# The charge separatrix for transient latch-up: a two-charge model

**Student:** An ion track loads both bases of a parasitic npn–pnp pair at once. Why can't I add the two charges and compare the sum with a critical value?

**Lecturer:** Because they need not count equally. To see that we need two variables: the stored base charges $Q_n\ge0$ of the npn and $Q_p\ge0$ of the pnp, both taken as magnitudes. Each transistor has collector current $Q/\tau_F$ and loses base charge at the rate $Q/\tau_B$, with constant times, so its gain is $\beta=\tau_B/\tau_F$. Each collector feeds the other base. The middle junction stays reverse biased, and junction capacitances are left out. A conducting emitter junction holds a fixed voltage, so the resistor across it draws a constant shunt current, $I_n>0$ or $I_p>0$. With both emitters on,

$$\dot Q_n=\frac{Q_p}{\tau_{Fp}}-\frac{Q_n}{\tau_{Bn}}-I_n,\qquad \dot Q_p=\frac{Q_n}{\tau_{Fn}}-\frac{Q_p}{\tau_{Bp}}-I_p. \tag{1}$$

If a base is empty and the arriving current does not exceed its shunt current, the emitter is off, the resistor carries what arrives, and the base stays empty. "Latch" will mean that both charges grow without bound, and "recover" that both reach zero.

**Student:** Where is the threshold in that?

**Lecturer:** Take $\beta_n\beta_p>1$ and set both derivatives to zero:

$$Q_n^*=\tau_{Bn}\frac{I_n+\beta_pI_p}{\beta_n\beta_p-1},\qquad Q_p^*=\tau_{Bp}\frac{I_p+\beta_nI_n}{\beta_n\beta_p-1}. \tag{2}$$

The deviations $\delta Q=Q-Q^*$ obey (1) without the shunt terms. A trial solution proportional to $e^{\lambda t}$ requires

$$\left(\lambda+\frac1{\tau_{Bn}}\right)\left(\lambda+\frac1{\tau_{Bp}}\right)=\frac1{\tau_{Fn}\tau_{Fp}}. \tag{3}$$

Call the roots $s$ and $-r$:

$$s,\ r=\frac12\left[\sqrt{\left(\frac1{\tau_{Bn}}-\frac1{\tau_{Bp}}\right)^2+\frac4{\tau_{Fn}\tau_{Fp}}}\mp\left(\frac1{\tau_{Bn}}+\frac1{\tau_{Bp}}\right)\right],$$

with the upper sign for $s$. Since $r>0$ and $sr=(\beta_n\beta_p-1)/(\tau_{Bn}\tau_{Bp})>0$, the rate $s$ is positive. The threshold is a saddle, with one growing and one decaying mode.

**Student:** Suppose one charge starts above its threshold value and the other below. Which one wins?

**Lecturer:** Define two positive numbers and two combinations:

$$w=\tau_{Fn}\left(s+\frac1{\tau_{Bn}}\right),\qquad v=\tau_{Fn}\left(s+\frac1{\tau_{Bp}}\right),$$

$$U=\delta Q_n+w\,\delta Q_p,\qquad V=\delta Q_n-v\,\delta Q_p.$$

From (1),

$$\dot U=\left(\frac w{\tau_{Fn}}-\frac1{\tau_{Bn}}\right)\delta Q_n+\left(\frac1{\tau_{Fp}}-\frac w{\tau_{Bp}}\right)\delta Q_p.$$

The first bracket is $s$ by the definition of $w$, and the second is $sw$ by (3). Hence $\dot U=sU$. The same steps, with $r=s+1/\tau_{Bn}+1/\tau_{Bp}$, give $\dot V=-rV$. In terms of the initial values $U_0$ and $V_0$,

$$\delta Q_n=\frac{vU_0e^{st}+wV_0e^{-rt}}{w+v},\qquad \delta Q_p=\frac{U_0e^{st}-V_0e^{-rt}}{w+v}. \tag{4}$$

The growing terms of both charges have the sign of $U_0$. The dividing line, or separatrix, is $U=0$.

**Student:** But (4) needs both emitters on. A state with $U_0>0$ might empty one base before the growing term takes over. And for $U_0<0$ your charges run to minus infinity.

**Lecturer:** Look at where a base can empty. At $Q_n=0$, having $\dot Q_n\le0$ requires $Q_p\le\tau_{Fp}I_n$. But (1) gives $Q_p^*=\tau_{Fp}(I_n+Q_n^*/\tau_{Bn})$, which is larger. So both deviations are negative there, and $U<0$. The same holds with $n$ and $p$ exchanged. Since $U$ keeps its sign, a state with $U_0>0$ keeps both emitters on and latches. One with $U_0=0$ approaches the threshold.

For $U_0<0$, the value $U_0e^{st}$ would eventually fall below anything that non-negative charges allow, so a base empties in finite time. Say it is the npn base, at a moment when $Q_p=Q_e\le\tau_{Fp}I_n$. From then on $\dot Q_p=-Q_p/\tau_{Bp}-I_p$. The pnp collector current falls, the npn stays off, and $Q_p$ reaches zero after a further time

$$t_d=\tau_{Bp}\ln\left(1+\frac{Q_e}{I_p\tau_{Bp}}\right). \tag{5}$$

The pair has recovered.

**Student:** Then what must the ion deliver?

**Lecturer:** Add the first equation of (1) to $w$ times the second. The right side is $s(Q_n+wQ_p)-(I_n+wI_p)$, and it vanishes at the threshold. Therefore

$$U=Q_n+wQ_p-K,\qquad K=Q_n^*+wQ_p^*=\frac{I_n+wI_p}{s}.$$

Let the track load two empty bases instantaneously, through the pairs that the middle junction separates. Each pair sends its hole to the base of the npn and its electron to the base of the pnp, so both start with the same charge $q$. Latching needs $q>q_c$, where

$$q_c=\frac{K}{1+w}=\frac{I_n+wI_p}{s(1+w)}. \tag{6}$$

**Student:** Show me a case in which my sum actually gives the wrong answer.

**Lecturer:** Assume a model pair with $\tau_{Fn}=$ 1 ns, $\tau_{Bn}=$ 10 ns, $\tau_{Fp}=$ 5 ns, $\tau_{Bp}=$ 5 ns, $I_n=$ 2 mA and $I_p=$ 1 mA. For this model $\beta_n\beta_p=$ 10, $s=$ 0.300 ns⁻¹, $r=$ 0.600 ns⁻¹, $w=$ 0.400 and $v=$ 0.500. The threshold lies at $Q_n^*=$ 3.33 pC and $Q_p^*=$ 11.7 pC.

Loading the npn base alone takes $K=$ 8 pC to reach the separatrix, and loading the pnp base alone takes $K/w=$ 20 pC. The track needs $q_c=$ 5.71 pC in each. Here are four loadings in order of increasing sum, with charges in pC:

| Loading | $Q_n(0)$ | $Q_p(0)$ | Sum | $U_0$ | Outcome |
|---|---|---|---|---|---|
| npn base alone | 9 | 0 | 9 | 1 | latches |
| weaker track | 5 | 5 | 10 | −1 | recovers |
| stronger track | 6 | 6 | 12 | 0.400 | latches |
| pnp base alone | 0 | 18 | 18 | −0.800 | recovers |

The outcomes alternate, so no critical sum can sort them. Your rule is recovered when $w=1$, as it is for two transistors with identical times.

The sum needed to latch our model pair climbs from 8 pC to 20 pC as the share $f$ of the initial charge placed in the pnp base goes from none to all, following the separatrix $K/(1-f+wf)$ with $w=$ 0.400. Of the four loadings, the two above this curve latch and the two below it recover. A fixed critical sum, drawn at the track's value $2q_c=$ 11.4 pC, sorts the two tracks correctly but gets both single-base loadings wrong.

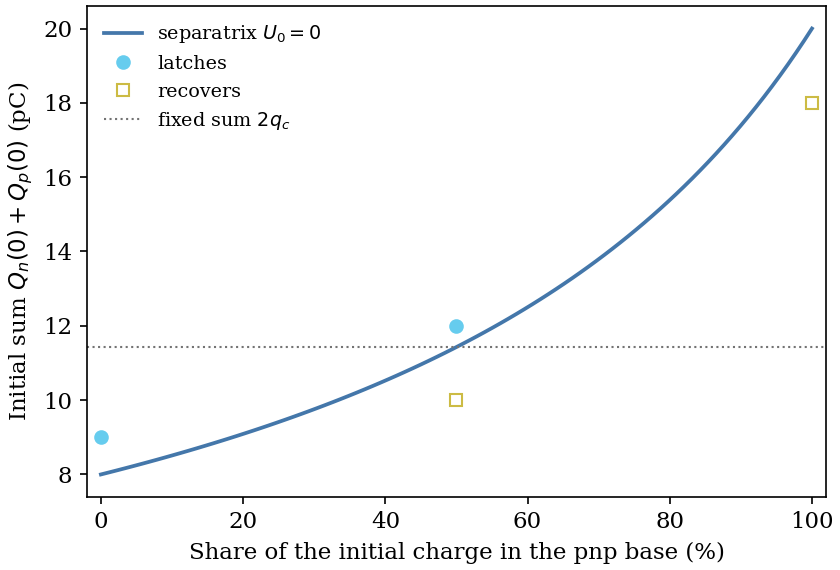

**Student:** Couldn't I just watch whether the charge starts to rise?

**Lecturer:** After either track, $Q_n$ initially falls while $Q_p$ and the sum rise. After the stronger one, (4) puts the minimum of $Q_n$ at

$$t_m=\frac1{s+r}\ln\frac{wrV_0}{vsU_0},$$

which is 3.43 ns, and then both charges grow. After the weaker one, (4) brings $Q_n$ to zero at 6.03 ns, with $Q_e=$ 4.73 pC left in the other base. By (5), that is gone 3.33 ns later. The two begin alike and end oppositely.

**Student:** One more objection. The growing mode has $V=0$, so it points along $(v,1)$. Shouldn't I project onto that and test $v\,\delta Q_n+\delta Q_p$?

**Lecturer:** The test has to give zero on the decaying mode, which points along $(-w,1)$. Yours gives $1-wv$ there, and (3) shows that $wv=\tau_{Fn}/\tau_{Fp}$. So it works just when the two transit times are equal. For the stronger track it gives −4.33 pC and predicts recovery, although the pair latches. The correct weights $(1,w)$ form the *left* eigenvector of the rate matrix, which is what $\dot U=sU$ says.

**Student:** How does this compare with the general statement, where the currents need not be proportional to the charges?

**Lecturer:** Let the collector and base-loss currents be smooth increasing functions of their own base charge. Keep the shunt currents constant and both emitters on, and linearise at an unstable threshold, reading each $1/\tau$ as the slope of the corresponding current there. The deviations then obey the same two linear equations as ours, with a positive growth rate $s$. Dividing $U$ by $\tau_{Fn}$, the linearised pair latches if

$$\boxed{\frac{\delta Q_n}{\tau_{Fn}}+\left(s+\frac1{\tau_{Bn}}\right)\delta Q_p>0}$$

and runs toward recovery if this quantity is negative. By the stable manifold theorem, the line on which it vanishes is the tangent to the nonlinear separatrix at the threshold. In our model the equations are already linear, and no emitter switches off while $U\ge0$. The same line is therefore the whole separatrix, for every initial loading with $Q_n,Q_p\ge0$.